\section*{Can a handful of sites show Smoluchowski's rate constant and its transient?}

\subsection*{Question}

A fixed impurity trap in a semiconductor crystal captures neutral interstitials. They diffuse independently, feel no force, and are spread uniformly with mean concentration $c_0$ at $t=0$. Treating the trap as an absorbing sphere, my notes give
\begin{equation}
k(t)=4\pi DR\left[1+\frac{R}{\sqrt{\pi Dt}}\right],
\end{equation}
where $R=R_A+R_B$ is the sum of the radii of trap and interstitial, and $D=D_A+D_B$ is the sum of their diffusion coefficients (here $D_A=0$). The capture rate at one trap is $k(t)\,c_0$.

I can check the differential equation, but I don't see why there are two terms. Is there a model with two or three sites that I can solve by hand, and how much of the formula survives in it? And what does $k(t)$ say about the chance that the trap is still empty at time $t$?

\subsection*{Answer}

Two sites are enough to separate the two terms. They give a constant plus a decaying part, in closed form. The value $4\pi DR$ of the constant then needs the outer boundary moved to infinity, and the $t^{-1/2}$ law needs infinitely many sites.

\textbf{The model.} Put spherical shells at $r_j=R+ja$ around the trap, with concentrations $c_j$ and volumes $V_j=4\pi r_j^2a$. Let the net flow from shell $j+1$ to shell $j$ be
\begin{equation}
J_j=\frac{4\pi D\,r_jr_{j+1}}{a}\,(c_{j+1}-c_j).
\end{equation}
The trap surface is $j=0$, with $c_0^{\rm trap}=0$ at all times. Now use $u_j=r_jc_j$. Because $r_{j+1}+r_{j-1}=2r_j$, the balance $V_j\dot c_j=J_j-J_{j-1}$ becomes
\begin{equation}
\dot u_j=w\,(u_{j+1}-2u_j+u_{j-1}),\qquad w=\frac{D}{a^2},
\end{equation}
with $u_0=0$. The spherical problem has become a one-dimensional chain. The flow into the trap is $J_0=4\pi DR\,u_1/a$.

\textbf{Why there are two terms.} The uniform start is $u_j=c_0(R+ja)$ for $j\ge1$. The part $c_0\,ja$ vanishes at the trap and is linear in $j$, so it never changes. The part $c_0R$ violates the condition at the trap and has to relax. Write $u_j=c_0(ja+Rv_j)$, with $v_0=0$ and $v_j=1$ initially for $j\ge1$. Then
\begin{equation}
k(t)=\frac{J_0}{c_0}=4\pi DR\left[1+\frac{R}{a}\,v_1(t)\right].
\end{equation}
The 1 is the stationary part, and $v_1$ carries the transient.

\textbf{Two shells.} Let shells 1 and 2 be free and hold shell 3 at concentration $c_0$, so that $v_3=1$. The $2\times2$ problem has the modes $(1,1)$ and $(1,-1)$, with decay rates $w$ and $3w$. With $\tau=wt$,
\begin{equation}
v_1=\frac13+\frac12e^{-\tau}+\frac16e^{-3\tau}.
\end{equation}
At long times $k\to4\pi DR\,[1+R/(3a)]$. With $b=R+3a$ this is $4\pi DR\,b/(b-R)$, the steady continuum rate for a reservoir at radius $b$. It tends to $4\pi DR$ as $b\to\infty$.

\textbf{All shells.} Remove the reservoir and let the chain run to infinity. On an unbounded chain, a unit placed at one site spreads as $e^{-2\tau}I_n(2\tau)$ at distance $n$, where $I_n$ is the modified Bessel function. Negative images behind the trap keep $v_0=0$, and the sum telescopes:
\begin{equation}
v_1=e^{-2\tau}\sum_{m=1}^{\infty}\left[I_{m-1}(2\tau)-I_{m+1}(2\tau)\right]
=e^{-2\tau}\left[I_0(2\tau)+I_1(2\tau)\right].
\end{equation}
In this chain $v_3$ first departs from 1 at order $\tau^3$, and that change needs two more orders to reach $v_1$. The two-shell result therefore agrees with the infinite chain through $\tau^4$. It first differs by $+\tau^5/5!$.

\textbf{Back to Smoluchowski.} For large argument both Bessel functions approach $e^{x}/\sqrt{2\pi x}$. With $x=2\tau$ this gives
\begin{equation}
v_1\to\frac{1}{\sqrt{\pi\tau}}=\frac{a}{\sqrt{\pi Dt}},\qquad
\frac{R}{a}\,v_1\to\frac{R}{\sqrt{\pi Dt}}.
\end{equation}
The spacing cancels, and your formula appears. The limit is reached either for $a\to0$ at fixed $t>0$, or as the leading transient for $t\to\infty$ at fixed $a$. As a cross-check, the continuum profile
\begin{equation}
r\,c(r,t)=c_0\left[(r-R)+R\,\mathrm{erf}\!\left(\frac{r-R}{\sqrt{4Dt}}\right)\right]
\end{equation}
solves the diffusion equation with the same start and the same absorbing surface. Its flux at $r=R$ gives the same $k(t)$.

Here is $v_1$ in the three versions:

\begin{center}
\begin{tabular}{cccc}
$\tau=Dt/a^2$ & two shells & infinite chain & $1/\sqrt{\pi\tau}$\\
\hline
$1/2$ & 0.674 & 0.674 & 0.798\\
1 & 0.526 & 0.524 & 0.564\\
4 & 0.342 & 0.278 & 0.282\\
16 & 0.333 & 0.140 & 0.141
\end{tabular}
\end{center}

At $\tau=1$ two shells are within 1\% of the infinite chain. At $\tau=16$ they are more than a factor of 2 too high, because the reservoir holds $v_1$ above $1/3$, while the continuum law is now within 1\% of the chain. Adding a few shells would only postpone this: a finite chain approaches its plateau through a finite sum of exponentials, which cannot decay as $t^{-1/2}$ at long times.

$v_1$ is plotted against $\tau$ for the three versions, with both axes logarithmic. The two-shell curve first follows the infinite chain and then levels off at $1/3$. The chain instead bends onto the straight line of the continuum law, which lies well above it at short times.

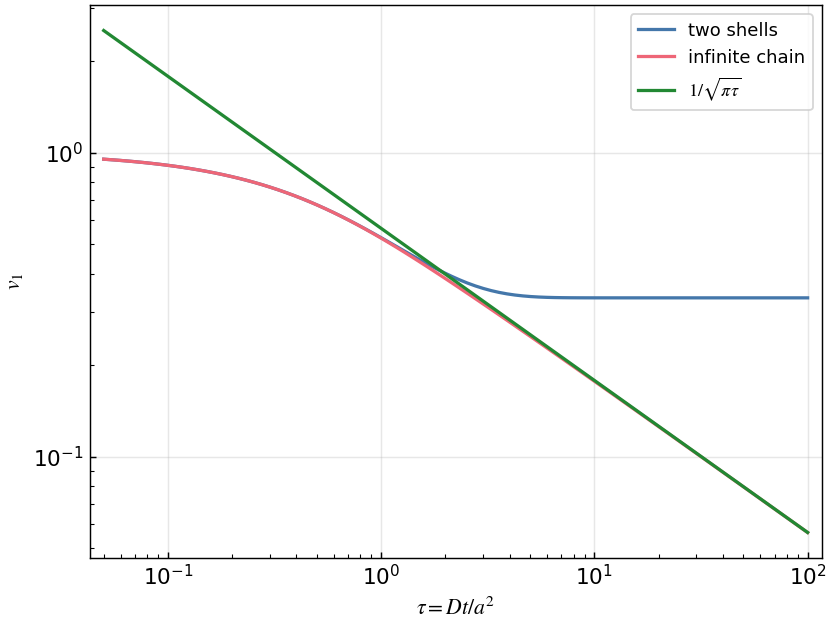

\textbf{Numbers for a model crystal.} Assume $R=$ 0.5 nm, $a=$ 0.5 nm and $D=$ 10⁻¹² cm$^2$/s. Then $4\pi DR=$ 6.28 × 10⁻¹⁹ cm$^3$/s, and $\tau=1$ corresponds to $t=$ 2.50 ms. At that time the rate coefficients are:
\begin{itemize}
\item two shells: 9.59 × 10⁻¹⁹ cm$^3$/s
\item infinite chain: 9.57 × 10⁻¹⁹ cm$^3$/s
\item Smoluchowski: 9.83 × 10⁻¹⁹ cm$^3$/s
\end{itemize}

\textbf{Is the trap still empty?} Take the initial positions to be Poisson distributed. The interstitials move independently, so the number that has reached the absorbing surface by time $t$ is also Poisson distributed, with mean $c_0\int_0^tk(t')\,dt'$. The chance of no arrival is
\begin{equation}
S(t)=\exp\left[-c_0\left(4\pi DRt+8R^2\sqrt{\pi Dt}\right)\right].
\end{equation}
This uses a fixed trap and mobile interstitials. With an assumed $c_0=$ 10¹⁹ cm$^{-3}$ and $t=$ 100 ms, $S=$ 0.477. Dropping the transient would give 0.533. The transient lowers $S$ because the interstitials that start close to the trap arrive in addition to the steady supply.